# Photothermoelectric response of a graphene p–n junction

## Statement

**Setting.** A graphene channel on SiO₂ lies along $x$ from $-L/2$ to $L/2$. Two gates set the chemical potential to $\mu_1$ for $x<0$ and $\mu_2$ for $x>0$, both measured from the neutrality point, with an abrupt step at $x=0$. Continuous light heats the electrons along the line $x=0$, across the whole channel width, with power $p$ per unit width. The lattice and both contacts stay at temperature $T$. The electrons are at $T+\theta(x)$, and all results are of first order in $\theta/T$.

**Conventions.** The elementary charge $e$ is positive and $k$ is Boltzmann's constant. The Seebeck coefficient $S$ is defined by $dV/dx=-S\,d\theta/dx$ at zero current, where $V(x)$ is the electrochemical potential of the electrons divided by $-e$. It is negative for electron conduction. The photovoltage $V$ is the potential of the left contact minus that of the right contact at open circuit, and it denotes the thermoelectric part alone. The sheet conductivity $\sigma$ is in siemens, the sheet thermal conductivity $\kappa$ in W/K.

**Model of the conductivity.** On each side

$$\sigma(\mu)=\sigma_{\min}\left(1+\frac{\mu^2}{D^2}\right),$$

with the same $\sigma_{\min}$ and $D$ at the temperature $T$.

**Result.** With $\theta_0=\theta(0)$,

$$V=(S_1-S_2)\,\theta_0,\qquad S=-\frac{\pi^2k^2T}{3e}\,\frac{d\ln\sigma}{d\mu}=-\frac{\pi^2k^2T}{3e}\,\frac{2\mu}{D^2+\mu^2},$$

$$V=\frac{2\pi^2k^2T}{3e}\,\frac{(\mu_1-\mu_2)(\mu_1\mu_2-D^2)}{(\mu_1^2+D^2)(\mu_2^2+D^2)}\,\theta_0 .$$

If both sides have the same $\kappa$ and the same cooling length $\xi$,

$$\theta_0=\frac{p\,\xi}{2\kappa}\tanh\frac{L}{2\xi},\qquad \kappa=\frac{\pi^2k^2T}{3e^2}\,\sigma .$$

Here $\xi=\sqrt{\kappa/g}$, where $g\theta$ is the power per area that the electrons lose to the lattice. The second equation is the Wiedemann–Franz law. It gives equal $\kappa$ on the two sides when $\mu_2=-\mu_1$. For unequal sides,

$$\theta_0=\frac{p}{G_1+G_2},\qquad G_i=\frac{\kappa_i}{\xi_i}\coth\frac{L}{2\xi_i}.$$

**Sign pattern.** Since $\theta_0>0$, the voltage vanishes on the line $\mu_1=\mu_2$ and on the two branches of the hyperbola $\mu_1\mu_2=D^2$. These curves cut the gate plane into six regions.

| Region | $\mu_1<\mu_2$ | $\mu_1>\mu_2$ |
|---|---|---|
| $\mu_1\mu_2>D^2$, both positive | $V<0$ | $V>0$ |
| $\mu_1\mu_2<D^2$ | $V>0$ | $V<0$ |
| $\mu_1\mu_2>D^2$, both negative | $V<0$ | $V>0$ |

On a circle $\mu_1=R_\mu\cos\varphi$, $\mu_2=R_\mu\sin\varphi$, the sign is that of

$$(\cos\varphi-\sin\varphi)\left(\tfrac12R_\mu^2\sin2\varphi-D^2\right).$$

For $R_\mu>\sqrt2\,D$ the first factor has two zeros and the second has four others, so the sign changes six times in one turn. For $R_\mu<\sqrt2\,D$ the second factor has no zero, and two changes remain.

The curve for $R_\mu=3D$ crosses zero six times in one turn, the curve for $R_\mu=D$ only twice. Plotted against $\varphi/\pi$ is the ratio $V/\theta_0$ in units of $\pi^2k^2T/(3eD)$, with $T$ and $D$ held fixed.

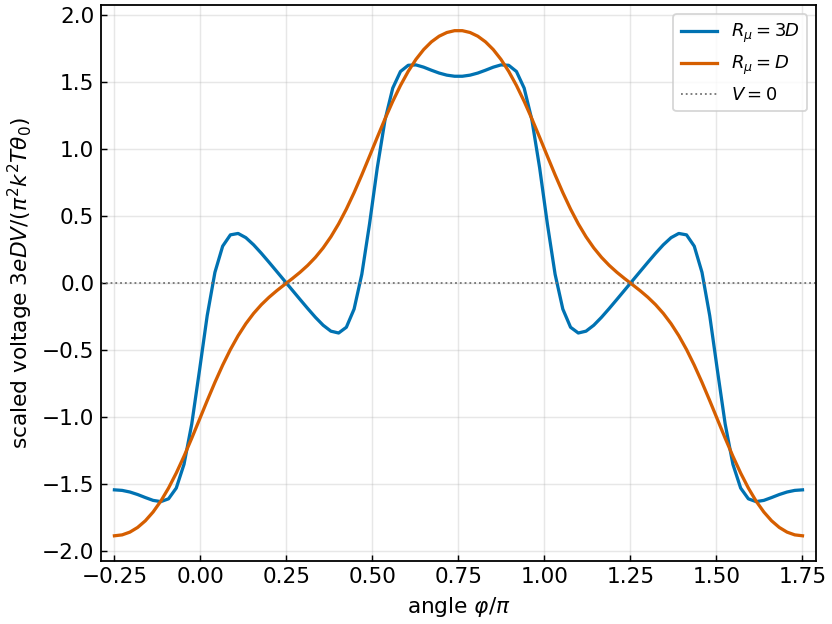

**Antisymmetric junction.** For $\mu_1=-\mu$ and $\mu_2=\mu>0$, inserting $\kappa$ gives

$$V=\frac{2e\,p\,\xi}{\sigma_{\min}}\,\frac{\mu D^2}{(D^2+\mu^2)^2}\,\tanh\frac{L}{2\xi}.$$

With $p$, $\xi$, $L$, $D$ and $\sigma_{\min}$ held fixed, the derivative with respect to $\mu$ is proportional to $D^2-3\mu^2$. The voltage is therefore largest at $\mu=D/\sqrt3$.

## Values for a model device at 850 nm

The given conditions are a wavelength $\lambda=$ 850 nm, $T=$ 300 K, $L=$ 4000 nm, a channel width $w=$ 5000 nm, an incident photon rate $\Phi=$ 4 × 10¹³ s⁻¹ and gate settings $\mu_2=-\mu_1=$ 150 meV. The assumed model parameters are $D=$ 100 meV, $\sigma_{\min}=$ 2 × 10⁻⁴ S, $\xi=$ 1000 nm and a fraction $a=$ 0.02 of the incident power that becomes electron heat. Then $p=a\,\Phi\,hc/(\lambda w)$.

| Quantity | Value in the model |
|---|---|
| photon energy $hc/\lambda$ | 1.46 eV |
| heating $p$ | 0.0374 W/m |
| thermal conductivity $\kappa$ | 4.76 × 10⁻⁹ W/K |
| temperature rise $\theta_0$ | 3.78 K |
| $\theta_0/T$ | 0.0126 |
| $S_1=-S_2$ | 0.0677 mV/K |
| photovoltage $V$ | 0.512 mV |
| $V$ per incident power | 54.8 V/W |

The voltage is positive: the contact on the p side is at the higher potential.

## First proof: temperature profile and field

**Step 1: heat balance.** At open circuit the current density is zero everywhere in this one-dimensional geometry, so conduction carries all the heat. Away from the heated line,

$$\kappa_i\,\frac{d^2\theta}{dx^2}=g_i\,\theta ,\qquad \theta(\pm L/2)=0 .$$

The solution that is continuous at $x=0$ is

$$\theta(x)=\theta_0\,\frac{\sinh[(L/2-|x|)/\xi_i]}{\sinh(L/2\xi_i)},\qquad \xi_i=\sqrt{\kappa_i/g_i}.$$

The heat flowing from the line into side $i$, per unit width, is $\kappa_i|d\theta/dx|$ at $x=0$, which equals $G_i\theta_0$ with the $G_i$ given above. The two flows add up to $p$, hence $\theta_0=p/(G_1+G_2)$. For equal sides this is $(p\xi/2\kappa)\tanh(L/2\xi)$.

**Step 2: integration of the field.** Each side has a constant $S_i$ to the order considered. Therefore

$$V=V(-L/2)-V(L/2)=\int_{-L/2}^{L/2}S\,\frac{d\theta}{dx}\,dx .$$

On the left $\theta$ rises from 0 to $\theta_0$, which contributes $S_1\theta_0$. On the right it falls from $\theta_0$ to 0, which contributes $-S_2\theta_0$. The sum is $V=(S_1-S_2)\theta_0$. The leads add nothing when they are of one material and both contacts are at $T$.

**Step 3: Seebeck coefficients.** The Mott formula holds for carriers scattered elastically, if $kT$ is small against the energy scale on which the conductivity varies. With the model conductivity,

$$\frac{d\ln\sigma}{d\mu}=\frac{2\mu}{D^2+\mu^2}.$$

The difference needed is

$$\frac{\mu_1}{\mu_1^2+D^2}-\frac{\mu_2}{\mu_2^2+D^2}
=\frac{\mu_1\mu_2(\mu_2-\mu_1)+D^2(\mu_1-\mu_2)}{(\mu_1^2+D^2)(\mu_2^2+D^2)},$$

whose numerator is $(\mu_1-\mu_2)(D^2-\mu_1\mu_2)$. Multiplication by $-2\pi^2k^2T/3e$ turns $D^2-\mu_1\mu_2$ into $\mu_1\mu_2-D^2$ and gives the stated voltage. $\square$

## Second proof: Peltier heat and reciprocity

This proof finds the photovoltage from an experiment in the dark. A current flows through the junction, its Peltier heat is computed, and Onsager's theorem exchanges cause and effect.

**Step 1: reciprocity.** Let a current $i$ per unit width enter at the left contact and leave at the right one, and let heat $p$ per unit width enter at $x=0$. The heat enters at $T+\theta_0$ and leaves to surroundings at $T$. To second order in the small quantities, the entropy produced per unit time and width is

$$\dot s=i\,\frac{V}{T}+p\,\frac{\theta_0}{T^2}.$$

The fluxes $i$ and $p$ thus have the conjugate forces $V/T$ and $\theta_0/T^2$. In linear response,

$$\frac VT=r_{11}\,i+r_{12}\,p,\qquad \frac{\theta_0}{T^2}=r_{21}\,i+r_{22}\,p .$$

Without a magnetic field, Onsager's theorem gives $r_{12}=r_{21}$, so

$$\left(\frac{V}{p}\right)_{i=0}=\frac1T\left(\frac{\theta_0}{i}\right)_{p=0}.$$

**Step 2: Peltier heat in the dark.** At uniform temperature the current carries heat $\Pi_1 i$ towards the junction and $\Pi_2 i$ away from it, where $\Pi$ is the Peltier coefficient. Heat $(\Pi_1-\Pi_2)i$ is released at $x=0$. Joule heat is of second order in $i$ and drops out. If $Z$ is the temperature rise at $x=0$ per unit of heat released there, then $\theta_0=(\Pi_1-\Pi_2)\,i\,Z$ in the dark, and reciprocity yields

$$V=\frac{\Pi_1-\Pi_2}{T}\,Z\,p .$$

**Step 3: Peltier coefficient.** Suppose that levels at energy $E$ contribute to the conductivity in proportion to

$$s(E)=\sigma_0\left(1+\frac{E^2}{D_0^2}\right),$$

weighted by $-\partial f/\partial E$, where $f$ is the Fermi function. With $u=E-\mu$ this weight is an even function $W(u)$ with

$$\int_{-\infty}^{\infty}W\,du=1,\qquad \int_{-\infty}^{\infty}u^2W\,du=\frac{\pi^2k^2T^2}{3}.$$

The conductivity is

$$\sigma=\int_{-\infty}^{\infty} s(\mu+u)\,W\,du=\sigma_0\left(1+\frac{\mu^2+\pi^2k^2T^2/3}{D_0^2}\right).$$

This has the model form, with

$$D^2=D_0^2+\frac{\pi^2k^2T^2}{3},\qquad \frac{\sigma_{\min}}{D^2}=\frac{\sigma_0}{D_0^2}.$$

An electron at $E$ carries heat $u$ and charge $-e$, so $\Pi=-K_1/(e\sigma)$ with $K_1=\int u\,s(\mu+u)\,W\,du$. Pairing the levels at $\mu+u$ and $\mu-u$ gives

$$K_1=\int_0^\infty u\,[s(\mu+u)-s(\mu-u)]\,W\,du=\frac{4\sigma_0\mu}{D_0^2}\int_0^\infty u^2W\,du=\frac{2\sigma_0\mu}{D_0^2}\,\frac{\pi^2k^2T^2}{3}.$$

Division by $\sigma=(\sigma_0/D_0^2)(D^2+\mu^2)$ leads to

$$\frac{\Pi}{T}=-\frac{\pi^2k^2T}{3e}\,\frac{2\mu}{D^2+\mu^2}.$$

This is the $S$ of the statement, obtained without an expansion in $kT$.

**Step 4: thermal response by modes.** For equal sides, let heat $q$ per unit width be released at $x=0$. The functions $\cos q_nx$ with $q_n=(2n+1)\pi/L$ and $n=0,1,2,\dots$ vanish at both contacts. Put $\theta=\sum_n a_n\cos q_nx$ into

$$-\kappa\,\frac{d^2\theta}{dx^2}+g\,\theta=q\,\delta(x),$$

multiply by $\cos q_nx$ and integrate over the channel. The result is $(\kappa q_n^2+g)\,a_nL/2=q$. Hence

$$Z=\frac{\theta(0)}{q}=\frac{2}{L}\sum_{n=0}^\infty\frac{1}{\kappa q_n^2+g}
=\frac{2L}{\pi^2\kappa}\sum_{n=0}^\infty\frac{1}{(2n+1)^2+\alpha^2},\qquad \alpha=\frac{L}{\pi\xi}.$$

The partial-fraction series of the hyperbolic tangent states that the last sum is $(\pi/4\alpha)\tanh(\pi\alpha/2)$. Therefore

$$Z=\frac{\xi}{2\kappa}\tanh\frac{L}{2\xi}.$$

With $\theta_0=Zp$ under illumination and $\Pi/T=S$, Step 2 becomes $V=(S_1-S_2)\theta_0$ with the stated $\theta_0$. The factor $(\mu_1-\mu_2)(\mu_1\mu_2-D^2)$ follows by putting the two values of $\Pi/T$ over a common denominator. $\square$

## Consequence: light spread over a stripe

Reciprocity also holds for heat that enters at another position $x$. The voltage per unit of heat is then proportional to the temperature that the Peltier heat of the junction produces at $x$. For equal sides the profile of the first proof gives

$$\frac{V(x)}{V(0)}=\frac{\sinh[(L/2-|x|)/\xi]}{\sinh(L/2\xi)}.$$

If the same total $p$ is spread evenly over a centred stripe of width $b\le L$, averaging this ratio multiplies the voltage by

$$\frac{2\xi}{b}\,\frac{\cosh(L/2\xi)-\cosh[(L-b)/2\xi]}{\sinh(L/2\xi)}.$$

For an assumed stripe width of one wavelength, $b=\lambda$, the factor in the model device is 0.807. The voltage falls from the line-source value to 0.413 mV.

## What each route assumes

**Both routes** assume a steady state, an abrupt junction, uniform properties on each side, contacts and lattice at $T$, cooling proportional to $\theta$, and first order in $\theta/T$. Both take the conductivity to be quadratic in $\mu$. The numerical value of $\kappa$ rests on the Wiedemann–Franz law in both.

**The first route** assumes the Mott formula with its condition on $kT$. It needs neither Onsager's theorem nor the Peltier coefficient. Its heat balance covers unequal $\kappa$ and $\xi$ on the two sides.

**The second route** assumes linear response without a magnetic field, and a contribution $s(E)$ to the conductivity that is quadratic in energy and independent of temperature. It does not need $kT\ll D$, but $D_0^2>0$ requires $D>\pi kT/\sqrt3$. That bound is 46.9 meV in the example, below the assumed $D$. The mode sum was carried out for equal sides.

**The Wiedemann–Franz law** is a separate premise. With the energy-resolved conductivity of the second route, the thermal conductivity at zero current is

$$\kappa_s=\frac{1}{e^2T}\left(K_2-\frac{K_1^2}{\sigma}\right),\qquad K_2=\int_{-\infty}^{\infty} u^2\,s(\mu+u)\,W\,du .$$

The fourth moment of $W$ is $7\pi^4k^4T^4/15$, and the integral gives

$$\frac{\kappa_s}{\kappa}=1+\frac{16\pi^2k^2T^2}{15(D^2+\mu^2)}-\frac{4\pi^2k^2T^2\mu^2}{3(D^2+\mu^2)^2},$$

where $\kappa$ is the Wiedemann–Franz value. The ratio tends to 1 as $kT/\sqrt{D^2+\mu^2}\to0$, and it is 1.03 for the model device. Replacing $\kappa$ by $\kappa_s$ at fixed $\xi$ divides $\theta_0$ and $V$ by this ratio. The positions of the zeros and the six signs do not depend on it.